Two-channel quantisation of np Rydberg levels: a model of para-H₂

PROBLEM

A p electron (l = 1) moves around a singly charged diatomic core. The core has no electronic angular momentum about its axis and its vibration is frozen. The total angular momentum without spin is N = 1, and the core rotates with even N⁺. Vector addition of l = 1 and N⁺ to N = 1 then leaves two channels, np0 (N⁺ = 0) and np2 (N⁺ = 2).

Data of the model, with energies as wavenumbers:
• threshold spacing Δ = I(2) − I(0) = 174 cm⁻¹ (assumed)
• quantum defects μσ = 0.2 and μπ = −0.1 (assumed), independent of energy and bond length
• Rydberg constant for infinite nuclear mass, Ry = 109737.32 cm⁻¹

Energies are counted from I(0) = 0. In each channel E = I(N⁺) − Ry/ν², with ν = ν₀ or ν₂, and a single series has ν = n − μ.

(a) Derive the quantisation condition.
(b) Find the two n = 3 levels and compare them with Born-Oppenheimer levels.
(c) Find the level with ν₀ between 60 and 60 + 1/2, and its channel weights.
(d) What happens as ν₀ → ∞?

SOLUTION

(a) The condition

Step 1: two descriptions. Close to the core the electron follows the molecular axis, so Λ = 0 (σ) or |Λ| = 1 (π) is conserved. Far away the core rotates freely and N⁺ is conserved. The model neglects Δ in the inner region.

Step 2: the transformation. In the N⁺ = 0 state the axis is isotropic relative to the p orbital. The amplitude of pσ is cos θ, where θ is the angle between the orbital and the axis. Hence

|⟨0|σ⟩|² = ½ ∫₀^π cos²θ sin θ dθ = 1/3.

Parity separates N⁺ = 0 and 2 from N⁺ = 1, so these two channels span σ and one combination of Λ = ±1. The transformation is a 2 × 2 orthogonal matrix. With a choice of phases,

⟨0|σ⟩ = √(1/3),  ⟨0|π⟩ = √(2/3)
⟨2|σ⟩ = √(2/3),  ⟨2|π⟩ = −√(1/3).

Step 3: the K matrix. Let f and g be the regular and irregular Coulomb functions, taken as independent of energy at the core edge r₀. Just outside the core, the radial function for each Λ is f − g tΛ, with tΛ = tan(πμΛ). A superposition of both, projected on N⁺ = i, gives

f Bᵢ − g Σⱼ Kᵢⱼ Bⱼ,  Kᵢⱼ = Σ_Λ ⟨i|Λ⟩ tΛ ⟨Λ|j⟩.

Inserting step 2:

K₀₀ = (tσ + 2tπ)/3
K₂₂ = (2tσ + tπ)/3
|K₀₂| = (√2/3) |tσ − tπ|

Step 4: the boundary condition. At large r, the growing parts of f and g in channel i are sin(πνᵢ) and −cos(πνᵢ) times a common function. A bound state has no growing part:

sin(πνᵢ) Bᵢ + cos(πνᵢ) Σⱼ Kᵢⱼ Bⱼ = 0.

For nonzero cosines this has a solution B ≠ 0 when det[tan(πν) δ + K] = 0, that is,

[tan(πν₀) + K₀₀] [tan(πν₂) + K₂₂] = K₀₂².

Both channels share one energy, so 1/ν₂² = 1/ν₀² + Δ/Ry. The sign of K₀₂ drops out.

Step 5: channel weights. For a bound state the function in channel i is aᵢPᵢ, with aᵢ = Bᵢ/cos(πνᵢ) and Pᵢ = f cos(πνᵢ) + g sin(πνᵢ). Differentiating the radial equation with respect to energy shows that ∫Pᵢ² dr from r₀ to ∞ is proportional to PᵢṖᵢ′ − Pᵢ′Ṗᵢ at r₀. The dot is the energy derivative and the prime the radial one. Since f and g are fixed at r₀, this equals π(dνᵢ/dE) times the Wronskian of f and g, and dνᵢ/dE = νᵢ³/(2Ry). The weights outside the core are therefore

wᵢ ∝ νᵢ³ Bᵢ²/cos²(πνᵢ),  w₀ + w₂ = 1.

The first row of the matrix equation gives B₂/B₀ = −[tan(πν₀) + K₀₀]/K₀₂, so

w₂/w₀ = {[tan(πν₀) + K₀₀]/K₀₂}² · [cos(πν₀)/cos(πν₂)]² · (ν₂/ν₀)³.

Numbers for K. With tσ = 0.7265 and tπ = −0.3249:
K₀₀ = 0.02557, K₂₂ = 0.3761, |K₀₂| = 0.4957.

(b) The n = 3 levels

If Δ were zero, ν₀ and ν₂ would be equal and the determinant would factorise into [tan(πν) + tσ][tan(πν) + tπ]. Its roots are ν = n − μΛ, the levels for a fixed axis, with weights wᵢ = |⟨i|Λ⟩|².

A small Δ shifts them. Write M = tan(πν) δ + K. Since M is symmetric and MB = 0, a small change of the thresholds obeys Bᵀ(dM)B = 0. This reads Σᵢ wᵢ (dE − dIᵢ) = 0, so dE/dI(2) = w₂ at fixed I(0). To first order in Δ,

E(σ) = (2/3)Δ − Ry/(n − μσ)²
E(π) = (1/3)Δ − Ry/(n − μπ)².

These are Born-Oppenheimer electronic energies plus the core rotation averaged over the state of given Λ. For n = 3 they are

E(σ) = -13881.1 cm⁻¹
E(π) = -11361.1 cm⁻¹.

Solving the full condition numerically near ν₀ = 3 − μΛ gives

σ-like: ν₀ = 2.81148, ν₂ = 2.79402, E = −Ry/ν₀² = -13883.0 cm⁻¹, w₀ = 0.356
π-like: ν₀ = 3.10813, ν₂ = 3.08460, E = −Ry/ν₀² = -11359.4 cm⁻¹, w₀ = 0.647

Check of the σ-like root: the two brackets are −0.6473 and −0.3796. Their product is 0.2457, and K₀₂² = 0.2457.

The full levels differ from the first-order ones by −1.9 cm⁻¹ (σ) and 1.7 cm⁻¹ (π), less than a fiftieth of Δ. The weights w₀ lie within 1/20 of the pure-Λ values 1/3 and 2/3. At n = 3 the model thus has nearly Born-Oppenheimer levels.

The full condition is compared with the first-order result for the two n = 3 levels as Δ varies, with μσ = 0.2 and μπ = −0.1 held fixed. Each level is shown by its shift from its energy at Δ = 0. At the model's Δ = 174 cm⁻¹ the two results nearly coincide; at larger Δ the σ-like level falls visibly below its first-order line and the π-like level rises above its own.

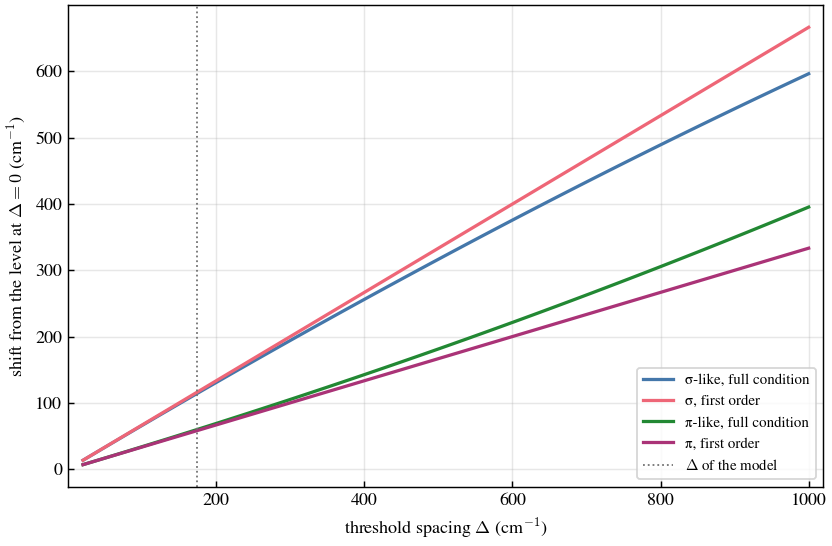

(c) The level above ν₀ = 60

The same condition now gives

ν₀ = 60.0715, ν₂ = 23.1700
E = −(109737.32 cm⁻¹)/ν₀² = −30.41 cm⁻¹
w₀ = 0.981, w₂ = 0.019.

The level belongs mainly to N⁺ = 0. Its electron is coupled to a core of nearly definite rotation, which is Hund's case (d).

(d) The limit ν₀ → ∞

As E → I(0), ν₂ tends to the finite value ν* = √(Ry/Δ) = 25.113. There tan(πν*) + K₂₂ = 0.748, which is not zero, so the condition becomes that of a single series, ν₀ = n − μ₀, with

tan(πμ₀) = K₀₀ − K₀₂²/[tan(πν*) + K₂₂],  μ₀ = −0.0937.

In w₂/w₀ every factor except ν₀⁻³ tends to a finite value. The np2 weight therefore vanishes as ν₀⁻³, and the np0 series ends in pure case (d). The closed channel still acts through μ₀, which differs from the value 0.00814 that K₀₀ alone would give.

RESULT

One condition with two quantum defects covers both ends of the series. At n = 3 the levels follow Λ, with w₀ = 0.356 and 0.647. Above ν₀ = 60 the calculated level follows N⁺, with w₀ = 0.981.